# Does a stress gradient change the flaking thickness of a YF₃ skin?

**Question.** The yttria-coated window of my plasma chamber grows a YF₃ skin, and I want to clean it before the skin flakes. For a long delamination running in from an edge under plane strain, I have the critical thickness

$$h_c=\frac{2E\,\Gamma}{(1-\nu^2)\,\sigma^2},$$

with $E$ and $\nu$ the Young's modulus and Poisson ratio of the skin, $\sigma$ its equibiaxial stress and $\Gamma$ the interface toughness at the relevant mode mix. This takes one value of $\sigma$ for the whole skin. Mine was fluorinated from the top, so I suspect that the stress at the free surface differs from the stress at the interface. Where does the formula use a uniform stress, and how far off is it if the stress varies with depth?

---

## Answer

Put the thickness average of the stress into your formula. A linear gradient then lowers the critical thickness by a fraction that starts at $r^2/3$, where $r$ is the deviation of the surface stress from the average, divided by the average. This holds if $\Gamma$ is the same with and without the gradient. For the model skin below, the threshold falls by 7.69 %.

### Premises and conventions

- The skin is linear elastic, with $E$ and $\nu$ independent of depth. Its thickness is $h$, and $z$ runs from $-h/2$ at the interface to $+h/2$ at the free surface.
- Tension is positive. At each depth the in-plane stress is equibiaxial, $\sigma_{xx}=\sigma_{yy}=\sigma(z)$, and $\sigma_{zz}=0$.
- The crack advances along $x$ between the skin and the yttria. The yttria coating stays bonded and counts as part of the wall.
- The crack is long enough for steady growth, and the strain $\varepsilon_{yy}$ stays fixed as it passes (plane strain).
- The detached skin touches nothing and carries no external load.
- The wall thickness $H$ tends to infinity. The wall energy per area due to the film force $P$ scales as $P^2/H$, so it drops out.

### Where uniform stress enters

Compare a piece of skin far ahead of the crack tip with an equal piece far behind it. The elastic energy lost per unit area is the energy release rate $G$.

Because $\varepsilon_{yy}$ is fixed, $\sigma_{yy}$ does no work during the release. For the $x$ direction, Hooke's law gives

$$\Delta\sigma_{xx}=E'\,\Delta\varepsilon_{xx},\qquad E'=\frac{E}{1-\nu^2}.$$

Let $\sigma'(z)$ be the stress $\sigma_{xx}$ left after detachment. The energy lost is the mean of the initial and final stress times the strain change, integrated over depth:

$$G=\int_{-h/2}^{h/2}\frac{\sigma+\sigma'}{2}\,\frac{\sigma-\sigma'}{E'}\,dz
=\frac{1}{2E'}\int_{-h/2}^{h/2}\left(\sigma^2-\sigma'^2\right)dz .$$

If $\sigma$ is uniform, a uniform contraction removes it completely. Then $\sigma'=0$, the integral is $\sigma^2h$, and

$$G_0=\frac{(1-\nu^2)\,\sigma^2h}{2E}.$$

Setting $G_0=\Gamma$ gives your formula. The assumption has therefore been used twice: to replace the integral of $\sigma^2$ by $\sigma^2h$, and to let the skin relax without curling.

### Dropping the assumption

Split the stress into its average, a linear part and a remainder:

$$\sigma(z)=\sigma_0+\sigma_1\frac{2z}{h}+s(z),$$

$$\sigma_0=\frac1h\int_{-h/2}^{h/2}\sigma\,dz,\qquad
\sigma_1=\frac{6}{h^2}\int_{-h/2}^{h/2}\sigma z\,dz .$$

With these definitions, $s(z)$ has zero net force and zero net moment.

A thin detached skin can change its strain by a constant plus a term linear in $z$, that is, by contracting and by curling. Since it carries no load, its remaining force and moment must both vanish. Contraction removes $\sigma_0$, curling removes $\sigma_1$, and $\sigma'=s$ stays locked in.

The cross terms between $s$ and the linear profile integrate to zero, so

$$G=\frac{1}{2E'}\int_{-h/2}^{h/2}\left(\sigma_0+\sigma_1\frac{2z}{h}\right)^2dz
=\frac{(1-\nu^2)\,h}{2E}\left(\sigma_0^2+\frac{\sigma_1^2}{3}\right).$$

Now write $r=\sigma_1/\sigma_0$, and let $h_0$ be your critical thickness evaluated with $\sigma=\sigma_0$. If $\sigma_0$ and $\sigma_1$ do not change as the skin thickens, and $\Gamma$ is the same with and without the gradient, then $G=\Gamma$ gives

$$\boxed{\,h_c=\frac{h_0}{1+r^2/3}=h_0\left(1-\frac{r^2}{3}+\dots\right)\,}$$

There is no term linear in $r$. The force and the moment release their energies separately, and the moment's share is quadratic.

For a strictly linear profile with surface stress $\sigma_t$ and interface stress $\sigma_b$, the same result reads

$$h_c=\frac{6E\,\Gamma}{(1-\nu^2)\left(\sigma_t^2+\sigma_t\sigma_b+\sigma_b^2\right)} .$$

It returns to your formula when $\sigma_t=\sigma_b$.

### Which way does the skin curl?

The curvature on release follows from $E'h^3\kappa/12=\sigma_1h^2/6$:

$$\kappa=\frac{2\sigma_1}{E'h}.$$

Take a tensile skin, $\sigma_0>0$. If $\sigma_1>0$, the free surface contracts more than the underside, and the detached edge curls away from the window. This agrees with the premise that it touches nothing. If $\sigma_1<0$, free curling would drive the edge into the window. Contact forces then appear, and the boxed result does not apply. I therefore take $\sigma_1\ge0$ from here on.

### Size for a skin on your window

No measured properties enter here. I use a model skin with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Young's modulus $E$ | 150 GPa |
| Poisson ratio $\nu$ | 0.3 |
| Interface toughness $\Gamma$ | 0.5 J/m² |
| Stress at the free surface $\sigma_t$ | 750 MPa |
| Stress at the interface $\sigma_b$ | 250 MPa |

The profile between the two faces is taken as linear. Hence

- the average stress is $\sigma_0=(\sigma_t+\sigma_b)/2=$ 500 MPa;
- the linear part is $\sigma_1=(\sigma_t-\sigma_b)/2=$ 250 MPa;
- the ratio is $r=$ 0.500.

The uniform-stress formula gives $h_0=$ 659 nm. With the gradient, the threshold is $h_c=$ 609 nm. The first correction alone, $r^2/3$, predicts a drop of 8.33 %; the full expression gives 7.69 %. At $h_c$ the released skin has a radius of curvature $1/\kappa=$ 0.201 mm.

Suppose that the skin has grown to 630 nm. The uniform formula gives $G=$ 0.478 J/m², below the assumed toughness. With the gradient, $G=$ 0.518 J/m², above it. In this model, the gradient decides whether a long edge crack can advance.

Other gradients follow from the same expression:

| $r$ | $\sigma_b/\sigma_t$ | First correction $r^2/3$ | Full drop in $h_c$ |
|---|---|---|---|
| 1/4 | 3/5 | 2.08 % | 2.04 % |
| 1/2 | 1/3 | 8.33 % | 7.69 % |
| 1 | 0 | 33.3 % | 25 % |

### Be careful which stress you insert

The correction is quadratic because $\sigma_0$ is the thickness average. If you insert the surface stress of a linear profile instead, the uniform formula returns

$$\frac{h_0}{(1+r)^2}=h_0(1-2r+\dots),$$

which has an error linear in $r$. For the model skin this is 293 nm, compared with the 609 nm found above. The mistaken choice of stress shifts the answer more than the gradient correction itself does.

The plot below compares these thresholds for a linear profile as $r$ grows, with $\sigma_0$, $E$, $\nu$ and $\Gamma$ held fixed. The full result leaves the average-stress line with zero slope, while the curve for the surface stress drops at once. At $r=1$ the full result is still 0.75 $h_0$, but inserting the surface stress gives only 0.25 $h_0$.

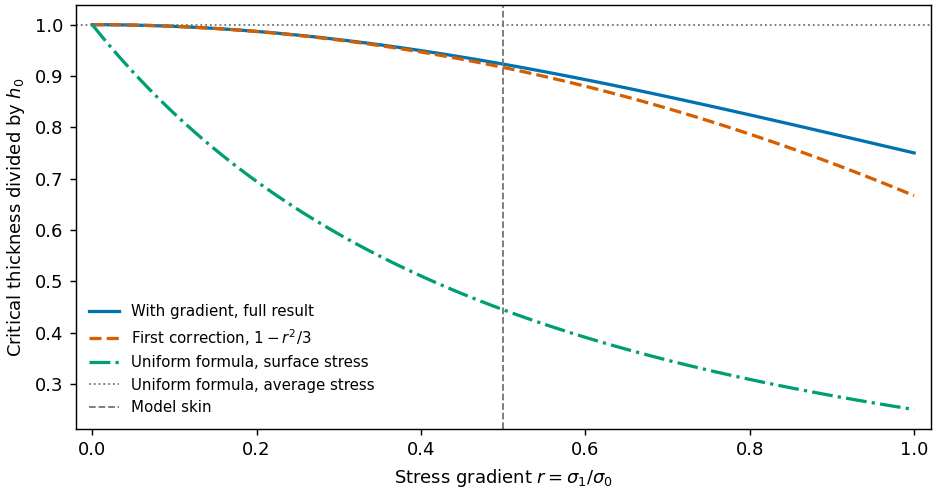

### What happens to the fourfold rule?

If the stress doubles at every depth, $r$ is unchanged and the allowed thickness still falls fourfold.

Now add a uniform stress that doubles the average but leaves $\sigma_1$ alone. The allowed thickness falls by the factor

$$\frac{4\sigma_0^2+\sigma_1^2/3}{\sigma_0^2+\sigma_1^2/3}=\frac{12+r^2}{3+r^2},$$

which is less than four for any nonzero $r$. For the model skin it is 3.77.

### The toughness can add a linear term

Your $\Gamma$ belongs to a particular mode mix, and curling changes that mix. The amount can be found from the energy result, if the elastic mismatch between skin and wall has a vanishing second Dundurs parameter. Then $G$ is proportional to $K_1^2+K_2^2$, where $K_1$ and $K_2$ are the opening and shearing stress intensity factors, and $\psi=\arctan(K_2/K_1)$ measures the mix.

With the released force $P=\sigma_0h$ and moment $M=\sigma_1h^2/6$ per unit width,

$$G=\frac{1}{2E'}\left(\frac{P^2}{h}+\frac{12M^2}{h^3}\right).$$

Both $K_1$ and $K_2$ are linear in $P$ and $M$. The map from $(P/\sqrt h,\ \sqrt{12}\,M/h^{3/2})$ to $(K_1,K_2)$ therefore preserves lengths up to a common factor, and so it preserves angles. Switching on the moment turns the first vector by

$$\delta=\arctan\frac{\sqrt{12}\,M}{Ph}=\arctan\frac{r}{\sqrt3},$$

and $\psi$ shifts by the same amount, in a direction set by the crack-tip solution. For the model skin, $\delta=$ 16.1°.

If $\Gamma$ has a nonzero slope at the original mix, its change is linear in $r$ and comes before the $r^2/3$ term as $r\to0$. The threshold is then

$$h_c=\frac{h_0}{1+r^2/3}\,\frac{\Gamma(\psi_0+\Delta\psi)}{\Gamma(\psi_0)},\qquad |\Delta\psi|=\delta,$$

with $\psi_0$ the mix for uniform stress and $h_0$ evaluated with $\Gamma(\psi_0)$. In the model skin, a toughness higher by 8.33 % at the shifted mix would cancel the gradient correction; a lower toughness would add to it.

So for your window, determine the average stress $\sigma_0$ first, then the linear part $\sigma_1$ (half the difference between the two faces if the profile is linear), and take $\Gamma$ at the mix that includes the curl.